## Appendix: Response of the pillar series resistance in a vertical NOR array

### Question

A vertical NOR array has 32 layers of cells. Two doped polysilicon pillars run through the stack, and the cell in each layer connects one pillar, the drain, to the other, the source. The drain pillar is contacted at the top and the source pillar at the bottom. One cell conducts. One feature of this arrangement is then changed while the others are kept:

1. the source contact is moved to the top;
2. the number of layers is doubled;
3. the drain pillar becomes more resistive by 25 %;
4. both pillars become tapered;
5. a second cell conducts as well;
6. the conducting cell is described as a transistor instead of a resistor.

For each change, in which direction do the series resistance and the read current move, by how much, and does the answer depend on the layer?

### Model and baseline

Depth $z$ is measured in layers from the top of the stack, so the pillars extend from $z=0$ to $z=N$. The cell of layer $k$ sits at $z_k=k-\tfrac12$, with $k=1,\dots,N$. The pillars are one-dimensional ohmic conductors, contacts and metal lines have zero resistance, and cells that are switched off carry no current. The series resistance $R$ of a conducting cell is the part of the read voltage $V$ that does not appear across the cell, divided by the cell current $I$.

Let $r_D(z)$ and $r_S(z)$ be the resistances per layer of the drain and source pillars. The current enters at the top, descends through the drain pillar to depth $z$, crosses the cell and descends through the source pillar to the bottom. Hence

$$R(z)=\int_0^z r_D(s)\,ds+\int_z^N r_S(s)\,ds,\qquad \frac{dR}{dz}=r_D(z)-r_S(z).$$

For uniform, equal pillars, $r_D=r_S=r$, this gives

$$R=zr+(N-z)r=Nr .$$

Moving the cell down by one layer adds $r$ on the drain side and removes $r$ on the source side. The sum is therefore the same in every layer. The derivative shows more: uniformity is not needed for this, since equality of the two profiles at each depth suffices.

For a solid cylindrical pillar of radius $a$, resistivity $\rho$ and layer pitch $p$,

$$r=\frac{\rho p}{\pi a^2}.$$

The model system has an assumed resistivity of 2 × 10⁻⁵ Ω m, an assumed radius of 40 nm and an assumed pitch of 50 nm. These give $r=$ 199 Ω and $Nr=$ 6.37 kΩ.

In changes 1 to 5 the conducting cell is a resistor with an assumed resistance $R_c$ of 100 kΩ, read at an assumed voltage of 0.5 V. The baseline current is

$$I_0=\frac{V}{R_c+Nr},$$

which is 4.70 µA in every layer.

One dimensionless number controls the response of the current, namely the fraction of the read voltage that is dropped in the pillars:

$$\eta=\frac{Nr}{R_c+Nr}.$$

Here it is 5.99 %. If a change adds $\Delta R=x\,Nr$ to the series resistance, then

$$\frac{I}{I_0}-1=\frac{R_c+Nr}{R_c+Nr+x\,Nr}-1=-\frac{\eta x}{1+\eta x}.$$

Each of the first five predictions thus reduces to finding $x$, the change in series resistance in units of $Nr$. A positive $x$ lowers the current and a negative $x$ raises it.

### Change 1: the source contact moves to the top

**Reasoning.** The current must now return to the top through the source pillar. A cell near the top loses almost the whole length of its source path. A cell near the bottom keeps its long drain path and exchanges a short source path for a long one. The resistance therefore falls in the upper half of the stack and rises in the lower half. At mid-depth the two source paths are equally long, so the change there is zero.

**Calculation.** Both paths have length $z$, so

$$R_{\rm same}=2zr,\qquad x=\frac{2z}{N}-1 .$$

At the cell positions the resistance runs from $r$ in the top layer to $(2N-1)r$ in the bottom layer. The values $0$ and $2Nr$ belong to the two faces of the stack, half a layer beyond the outermost cells. The mean over the layers is

$$\frac1N\sum_{k=1}^{N}(2k-1)r=Nr,$$

so the move redistributes the resistance among the layers without changing its mean.

In the model system the top cell has 0.199 kΩ and the bottom cell 12.5 kΩ. Their currents change by 6.16 % and −5.48 %. Layers $k$ and $N+1-k$ receive opposite changes of resistance. Because $1/(R_c+R)$ is a convex function of $R$, the gain of current in the upper layer of such a pair is larger than the loss in the lower one.

### Change 2: the number of layers doubles

**Reasoning.** With contacts at opposite ends, the current of every cell traverses a total pillar length equal to the height of the stack. Doubling the height at fixed pitch and fixed pillar cross-section doubles this length. The resistance rises by the same amount in all layers, including those that existed before the extension.

**Calculation.** The resistance becomes $2Nr$, so $x=1$ and

$$\frac{I}{I_0}-1=-\frac{\eta}{1+\eta}.$$

For 64 layers the resistance is 12.7 kΩ, and the current changes by −5.65 % in every layer.

The contact scheme decides who pays for the added layers. If both contacts are at the top and the new layers are added below, $2zr$ does not contain $N$. The old cells then keep their resistance, while the new bottom cell has $(4N-1)r$. With opposite contacts the new bottom cell has $2Nr$, and so does every other cell.

The increase can be cancelled through the pillar radius. Since $r\propto a^{-2}$, the product $Nr$ returns to its former value when $a$ is multiplied by $\sqrt2$, which means a radius of 56.6 nm.

### Change 3: the drain pillar becomes more resistive

**Reasoning.** The extra resistance acts along the drain path, whose length is $z$. The top cell uses half a layer of the drain pillar and hardly notices the change; the bottom cell uses nearly all of it. The resistance rises in every layer, and the rise grows in proportion to depth. Layer independence is lost because one step down now adds more on the drain side than it removes on the source side.

**Calculation.** With $r_D=(1+\delta)r$ and $r_S=r$,

$$R(z)=(1+\delta)zr+(N-z)r=Nr+\delta\,zr,\qquad x=\delta\,\frac{z}{N}.$$

The difference between the bottom and top cells is $\delta(N-1)r$. For an increase of 25 % it amounts to 1.54 kΩ. The current changes by −0.0234 % in the top layer and by −1.45 % in the bottom layer.

Two variants follow from the same reasoning. If the source pillar is the more resistive one, the added term is $\delta(N-z)r$, and the top cell suffers most. If both pillars change by the same factor, the two added terms sum to $\delta Nr$ and layer independence returns. The slope thus measures the mismatch between the pillars, whereas a shift common to all layers also contains their joint change.

### Change 4: both pillars become tapered

**Reasoning.** Suppose that both radii decrease linearly from $a(1+\tau)$ at the top to $a(1-\tau)$ at the bottom, with $0<\tau<1$. The taper is gradual enough for the one-dimensional formula to be applied slice by slice. A deep layer now has more resistive pillar segments than a shallow one, which suggests that deep cells should be worse off. The derivative $dR/dz=r_D-r_S$ shows that they are not: the two profiles are equal at each depth, so $R$ remains independent of the layer. Its common value rises. The function $a^{-2}$ is convex, so its average over the stack exceeds its value at the average radius.

**Calculation.** With $u=z/N$, the local resistance per layer is $r/(1+\tau-2\tau u)^2$. Therefore

$$R=Nr\int_0^1\frac{du}{(1+\tau-2\tau u)^2}
=\frac{Nr}{2\tau}\left[\frac1{1-\tau}-\frac1{1+\tau}\right]
=\frac{Nr}{1-\tau^2},$$

and $x=\tau^2/(1-\tau^2)$. For $\tau=$ 0.2 the resistance rises by 4.17 % to 6.63 kΩ, and the current changes by −0.249 % in every layer.

The result is different when the drain pillar alone is tapered. Then $r_D<r_S$ in the upper half and $r_D>r_S$ in the lower half, so $R$ first falls with depth and then rises. Integration to depth $u$ gives

$$\frac{R}{Nr}=\frac{u}{(1+\tau)(1+\tau-2\tau u)}+1-u .$$

The minimum lies at $u=\tfrac12$, where the right-hand side equals $(2+\tau)/(2+2\tau)$. For the same $\tau$ the resistance at this depth differs from $Nr$ by −8.33 %. A taper therefore produces a dependence on the layer through the difference between the pillars, not through the taper they share.

### Change 5: a second cell conducts

**Reasoning.** Let the two conducting cells lie at $z_1<z_2$, a distance $d=z_2-z_1$ apart. Both currents flow through the drain pillar above the upper cell and through the source pillar below the lower cell. Between the cells, each pillar carries one of the two currents. The shared length is $z_1+(N-z_2)=N-d$. Each cell thus suffers an additional voltage drop from the current of the other. This drop depends on the spacing of the cells and not on where the pair is located. Close neighbours disturb each other most.

**Calculation.** Adding the drops along the path of the upper cell gives

$$V-R_cI_1=r\left[z_1(I_1+I_2)+d\,I_1+(N-z_2)(I_1+I_2)\right]
=Nr\,I_1+(N-d)r\,I_2 .$$

For the lower cell, the section of length $d$ lies in the drain pillar and carries $I_2$, so

$$V-R_cI_2=Nr\,I_2+(N-d)r\,I_1 .$$

The two equations are interchanged when $I_1$ and $I_2$ are. Their determinant, $(R_c+Nr)^2-(N-d)^2r^2$, is positive, so the solution is unique and the currents are equal:

$$I_1=I_2=\frac{V}{R_c+(2N-d)r},\qquad x=1-\frac dN .$$

For a spacing of 16 layers, each cell has an apparent series resistance of 9.55 kΩ, and its current changes by −2.91 %. For adjacent cells the change is −5.48 %.

The current at the contacts is the sum of the two. It is 1.94 times the baseline current for the first spacing. In general this factor lies between 1 and 2: it is below 2 because $2N-d>N$, and above 1 because $2(R_c+Nr)>R_c+(2N-d)r$.

### Change 6: the cell is a transistor

**Reasoning.** The total series resistance stays at $Nr$, but a transistor also responds to the way it is divided. Resistance on the source side lifts the source potential and reduces the gate drive. The top cell has almost the whole source pillar below it; the bottom cell has its source next to the source contact. The bottom cell should therefore carry the larger current, although both have the same series resistance.

**Calculation.** Potentials are measured from the source contact. The transistor follows the long-channel square law without body effect, with the same threshold voltage and gain factor $\beta$ in all layers. With $U$ the gate voltage minus the threshold voltage,

$$I=\frac{\beta}{2}\left[(U-V_s)^2-(U-V_d)^2\right],$$

$$V_s=I(N-z)r,\qquad V_d=V-Izr .$$

The condition $U>V$ keeps the transistor in its linear regime. Factoring the difference of squares gives

$$I=\beta\,(V-INr)\left[W-Ir\left(\frac N2-z\right)\right],\qquad W=U-\frac V2 .$$

The first bracket contains the layer-independent resistance $Nr$. The second contains the depth. The choice $\beta W=1/R_c$ makes the current at mid-depth equal to $I_0$. Differentiation with respect to $z$ at that point, with $V-I_0Nr=I_0R_c$, yields

$$\frac{1}{I_0}\frac{dI}{dz}=\frac{I_0r}{W}\,\frac{R_c}{R_c+Nr}.$$

Since $I_0Nr=\eta V$ and $R_c/(R_c+Nr)=1-\eta$, the response to first order in $z-N/2$ is

$$\frac{I}{I_0}-1\simeq\eta(1-\eta)\,\frac VW\left(\frac zN-\frac12\right).$$

The sign agrees with the reasoning. For an assumed $U$ of 1 V, this formula gives 1.82 % for the bottom cell and the opposite value for the top cell. Solving the square-law equation itself gives 1.85 % for the bottom cell and −1.79 % for the top cell. Equal series resistance thus implies equal current for ohmic cells, but not for these transistors.

### Summary of the responses

The table lists the series resistance of the top and bottom cells and the change of their currents relative to $I_0$. For change 5 the second conducting cell is 16 layers away, and the resistance is the apparent one.

| Change | $R$ top (kΩ) | $R$ bottom (kΩ) | Current, top (%) | Current, bottom (%) |
|---|---:|---:|---:|---:|
| Baseline | 6.37 | 6.37 | 0 | 0 |
| 1. Both contacts at top | 0.199 | 12.5 | 6.16 | −5.48 |
| 2. Twice the layers | 12.7 | 12.7 | −5.65 | −5.65 |
| 3. More resistive drain pillar | 6.39 | 7.93 | −0.0234 | −1.45 |
| 4. Both pillars tapered | 6.63 | 6.63 | −0.249 | −0.249 |
| 5. Second conducting cell | 9.55 | 9.55 | −2.91 | −2.91 |
| 6. Transistor cell | 6.37 | 6.37 | −1.79 | 1.85 |

Changes 2 and 4 alter the common resistance and preserve its independence of the layer, because the drain and source profiles remain equal and the contacts remain at opposite ends. Changes 1 and 3 remove one of these two conditions, and the resistance then varies with depth. Change 5 adds a dependence on the spacing of the two cells, but none on the position of the pair. Change 6 leaves the resistance alone and makes the current depend on how it is shared between source and drain.

The six changes are compared by the current response $I/I_0-1$ of a cell at relative depth $z/N$, where $N$ is the number of layers of the stack concerned. The baseline has 32 layers, $r=$ 199 Ω and $R_c=$ 100 kΩ, and the changes use $\delta=$ 0.25, $\tau=$ 0.2, $d=$ 16 and, for the transistor, $V=$ 0.5 V and $U=$ 1 V. Changes 2, 4 and 5 give horizontal lines, the curves of changes 1 and 3 fall with depth, and only that of change 6 rises.

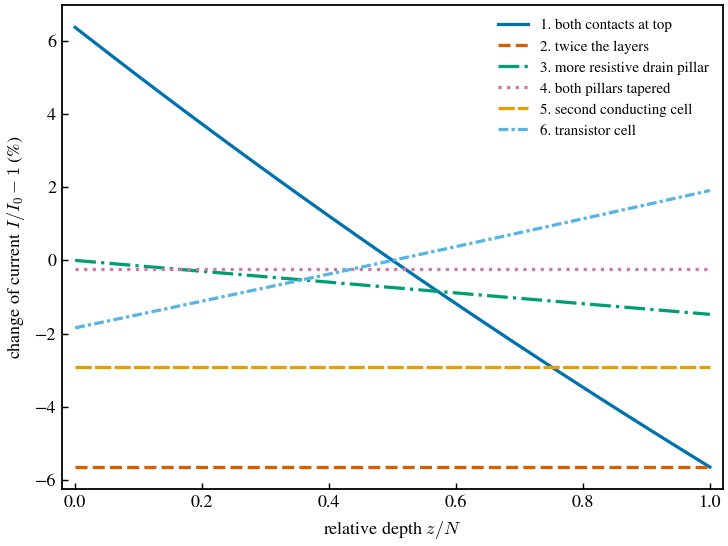

